\section*{Energy partition in BF$_2^+$: the assumption of breakup at rest}

\textbf{Premises.} A BF$_2^+$ ion of charge $e$ starts at rest and crosses a static, collisionless sheath with voltage drop $V>0$. It breaks into B + F + F just in front of the surface, through internal forces alone. The fragments then fly freely to the surface. Motion is non-relativistic. Masses: $m$ for boron, $m_F$ for fluorine, $M=m+2m_F$ for the ion (electron mass omitted).

\textbf{Where the assumption enters.} The sheath sets the ion velocity:
\begin{equation}
\tfrac12 M v_0^2 = eV .
\end{equation}
If every atom keeps $\mathbf v_0$, boron arrives with
\begin{equation}
E_0=\tfrac12 m v_0^2 = eV\,\frac{m}{M}.
\end{equation}
Momentum conservation fixes the centre-of-mass velocity, not the velocity of each atom. The step to $E_0$ therefore assumes that breakup releases no kinetic energy.

\textbf{Dropping it.} Let breakup release kinetic energy $Q$ in the centre-of-mass frame. Boron gains a velocity $\mathbf u$ at angle $\theta$ to $\mathbf v_0$. With $\varepsilon=\tfrac12 mu^2$,
\begin{equation}
E=\tfrac12 m|\mathbf v_0+\mathbf u|^2
=E_0+2\sqrt{E_0\varepsilon}\,\cos\theta+\varepsilon .
\end{equation}
For $\varepsilon>0$ the cross term exceeds the last term in magnitude when $|\cos\theta|>\tfrac12\sqrt{\varepsilon/E_0}$.

\textbf{Boron's share of $Q$.} The fluorine momenta are $-m\mathbf u/2\pm\mathbf k$, so
\begin{equation}
Q=\varepsilon+\frac{m^2u^2}{4m_F}+\frac{k^2}{m_F}
=\varepsilon\,\frac{M}{M-m}+\frac{k^2}{m_F}.
\end{equation}
Hence
\begin{equation}
\varepsilon\le Q\left(1-\frac mM\right),
\end{equation}
with equality for $\mathbf k=0$, when both fluorine atoms leave with one common velocity.

\textbf{Spread.} Assume random ion orientation, so that $\cos\theta$ is uniform on $[-1,1]$, and a fixed $\varepsilon$. Then $\langle\cos\theta\rangle=0$ and $\langle\cos^2\theta\rangle=1/3$, which gives
\begin{equation}
\langle E\rangle=E_0+\varepsilon,\qquad
\sigma_E=2\sqrt{\frac{E_0\varepsilon}{3}} .
\end{equation}
At the upper bound of $\varepsilon$,
\begin{equation}
\frac{\sigma_E}{E_0}=2\sqrt{\frac{M-m}{3m}\,\frac{Q}{eV}} .
\end{equation}
This is the largest relative spread for a given $Q$, since $\sigma_E$ grows with $\varepsilon$.

\textbf{Size at 1 kV.} Take $m=11.009$ amu, $m_F=18.998$ amu and an assumed release $Q=1$ eV, with $\mathbf k=0$. The results belong to this model.

\begin{center}
\begin{tabular}{ll}
Uncorrected energy $E_0$ & 225 eV\\
Boron's share $\varepsilon$ (mean shift) & 0.775 eV\\
Rms spread $\sigma_E$ & 15.2 eV\\
Relative spread $\sigma_E/E_0$ & 6.78 \%\\
Lowest energy, $\cos\theta=-1$ & 199 eV\\
Highest energy, $\cos\theta=+1$ & 252 eV
\end{tabular}
\end{center}

The rms spread exceeds the mean shift by a factor of 19.7, because the small velocity $u$ enters the energy multiplied by the large velocity $v_0$.

Even a small release $Q$ opens a wide band of boron energies around $E_0$, while the mean energy rises only slightly. The curves show the highest, mean and lowest energy against $Q$ for a sheath voltage of 1 kV and $\mathbf k=0$. The band opens steeply at first and then more slowly, since its full width $4\sqrt{E_0\varepsilon}$ grows as $\sqrt Q$.

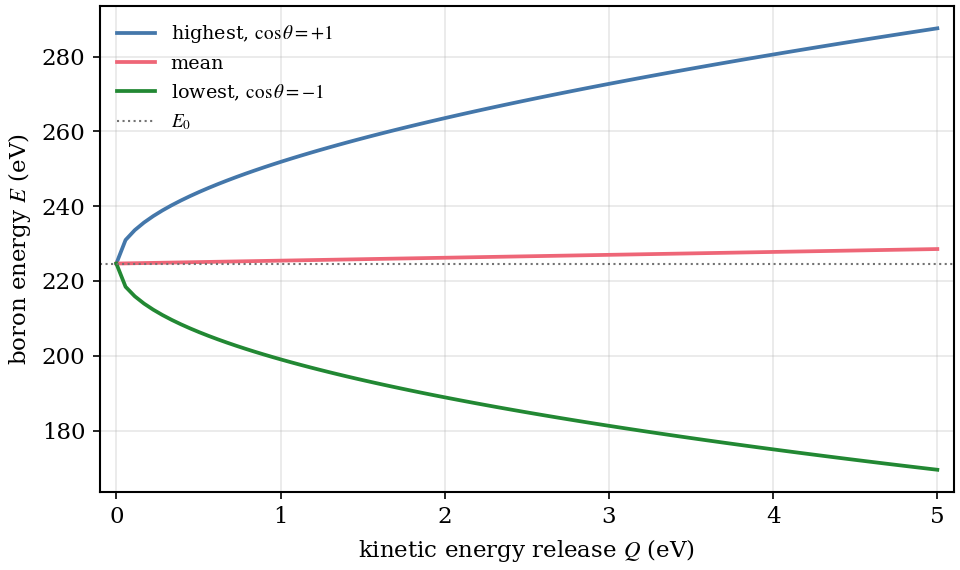

\textbf{Consequence for a mixture.} A B$^+$ ion under the same sheath premises has no partner atoms and delivers boron at $eV=1000$ eV. A mixture of B$^+$ and BF$_2^+$ therefore implants boron at one sharp energy and in one band. The band lies wholly below the sharp energy. For $Q\to0$ it shrinks to the discrete value $eVm/M$.